# Focus limit of a total-reflection mirror

## Statement

A mirror that focuses a collimated beam in one dimension, using grazing angles from zero to the critical angle $\theta_c$, gives an intensity full width at half maximum

$$w_0=\frac{\xi}{\pi}\lambda_p,\qquad \lambda_p=\sqrt{\frac{\pi}{r_en_e}},$$

independent of the wavelength $\lambda<\lambda_p$. Here $r_e$ is the classical electron radius, $n_e$ the electron density, and $\xi>0$ solves $\sin^2\xi/\xi^2=1/2$, so $\xi/\pi$ = 0.443.

The premises are s polarisation and a smooth, locally flat, non-absorbing surface with free electrons. The illumination gives a flat spectrum of transverse wave numbers for unit reflectivity, and the mirror figure cancels the reflection phase.

Three parameters, varied singly, change the width $w$:

- $u=\sin\theta_2/\sin\theta_c$, with $\theta_2$ the largest grazing angle;
- $m=\ell/f$, axial mirror length over the distance from its near end to the focus;
- $b=E_0/E$, the resonance energy of a bound fraction $g<1$ of the electrons over the photon energy.

| Parameter | $w/w_0$, small parameter | $w/w_0$, large parameter | Crossover |
|---|---|---|---|
| $u$ | $1/u$ | $(w_\infty/w_0)(1+C/u)$ | $u=1$ |
| $m$ | $2/m+3/2$ | $1+m^{-1/2}$ | $m=3$, where $w=2w_0$ |
| $b$ | $1-gb^2/2$ | $(1-g)^{-1/2}\left[1+\frac{g}{2(1-g)b^2}\right]$ | resonance, $b=1$ |

Here $w_\infty/\lambda_p$ = 0.245 and $C$ = 0.48. The results for $u>1$ and for $m$ assume small angles.

## Proof

**Dimensions.** The refractive index obeys $n^2=1-(\lambda/\lambda_p)^2$. The material thus supplies one length, and $w_0=\lambda_p\Phi(\lambda/\lambda_p)$.

**Cancellation.** Snell's law, $\cos\theta_c=n$, gives $\sin\theta_c=\lambda/\lambda_p$. Deflections span $0$ to $2\theta_c$, so the numerical aperture about their bisector is $\sin\theta_c$. Transverse wave numbers fill $|q|\le k_p=2\pi/\lambda_p$, whatever $\lambda$. At distance $x$ from the bisector the focal field is proportional to

$$\int_{-k_p}^{k_p}e^{iqx}\,dq=\frac{2\sin k_px}{x}.$$

The intensity halves at $k_px=\xi$, giving $w_0$: the function $\Phi$ is constant.

**Largest angle.** For $u\le1$ the aperture is $\sin\theta_2$, so $w=w_0/u$. A fixed mirror reaches $u=1$ at $E_c=hc/(\lambda_p\sin\theta_2)$.

For $u>1$ put $v=\theta/\theta_c$ and $s=2k_px$. The field is

$$U(s)=\int_0^u|r|\,e^{isv}\,dv,$$

with Fresnel amplitude $|r|=1$ for $v\le1$ and $|r|=(v+\sqrt{v^2-1})^{-2}\simeq1/(4v^2)$ beyond. Hence $U(0)\simeq4/3-1/(4u)$, whereas at fixed $s\ne0$ integration by parts bounds the truncation by $O(u^{-2})$. With $J=|U|^2$ for $u\to\infty$, half intensity requires $J(s)\simeq\frac89[1-3/(8u)]$. The numerical root of $J=8/9$ is $s_h$ = 1.54, and linearising about it gives

$$w_\infty=\frac{s_h\lambda_p}{2\pi},\qquad C=-\frac{3J(s_h)}{8s_hJ'(s_h)}.$$

Partial reflection therefore narrows the focus but keeps the scale $\lambda_p$, while the reflected power fraction $u^{-1}\int_0^u|r|^2dv$ falls as $16/(15u)$.

**Length.** On a parabola the distance to the focus varies as $1/\sin^2\theta$, and its change equals the axial displacement. With $\theta_c$ at the near end, the far end has $\theta_1=\theta_c/\sqrt{1+m}$. The aperture is $\theta_c-\theta_1$, so

$$w/w_0=\left[1-(1+m)^{-1/2}\right]^{-1}.$$

**Binding.** An undamped Lorentz oscillator multiplies $n_e$ by $\chi=1-g+g/(1-b^2)$. Then $w/w_0=\chi^{-1/2}$, provided $0<\chi<(\lambda_p/\lambda)^2$, and wavelength dependence returns. Expanding these last two widths gives the remaining table entries.

## Model silicon mirror at 8 keV

Assume 5 × 10²² atoms per cm³, each with 14 electrons. For this model $\lambda$ = 0.155 nm, $\lambda_p$ = 39.9 nm and $\theta_c$ = 0.00388 rad.

Does a higher photon energy give a narrower focus? The plot of width against $E$ for this model shows that it does not for a mirror matched to $\theta_c$ at each energy: the limit stays at $w_0$ = 17.7 nm, a finite length with $\ell/f$ = 2 gives a constant 41.8 nm, and an assumed bound fraction $g=1/7$ lowers the width appreciably only near its assumed resonance at $E_0$ = 2 keV. With the largest angle fixed at $\theta_2$ = 0.003 rad, the width falls as $1/E$ until it meets $w_0$ at $E_c$ = 10.4 keV, and it stays there if only angles up to $\theta_c$ are used.

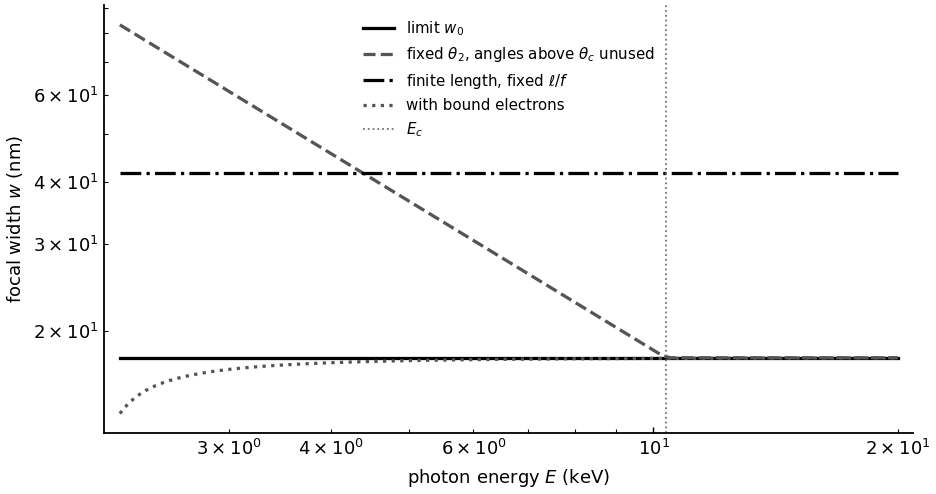

| Case | Width (nm) |
|---|---|
| Limit $w_0$ | 17.7 |
| $\theta_2$ = 0.003 rad, for which $E_c$ = 10.4 keV | 22.9 |
| $\ell$ = 100 mm, $f$ = 50 mm | 41.8 |
| Assumed 2 bound electrons per atom ($g=1/7$) and assumed $E_0$ = 2 keV | 17.6 |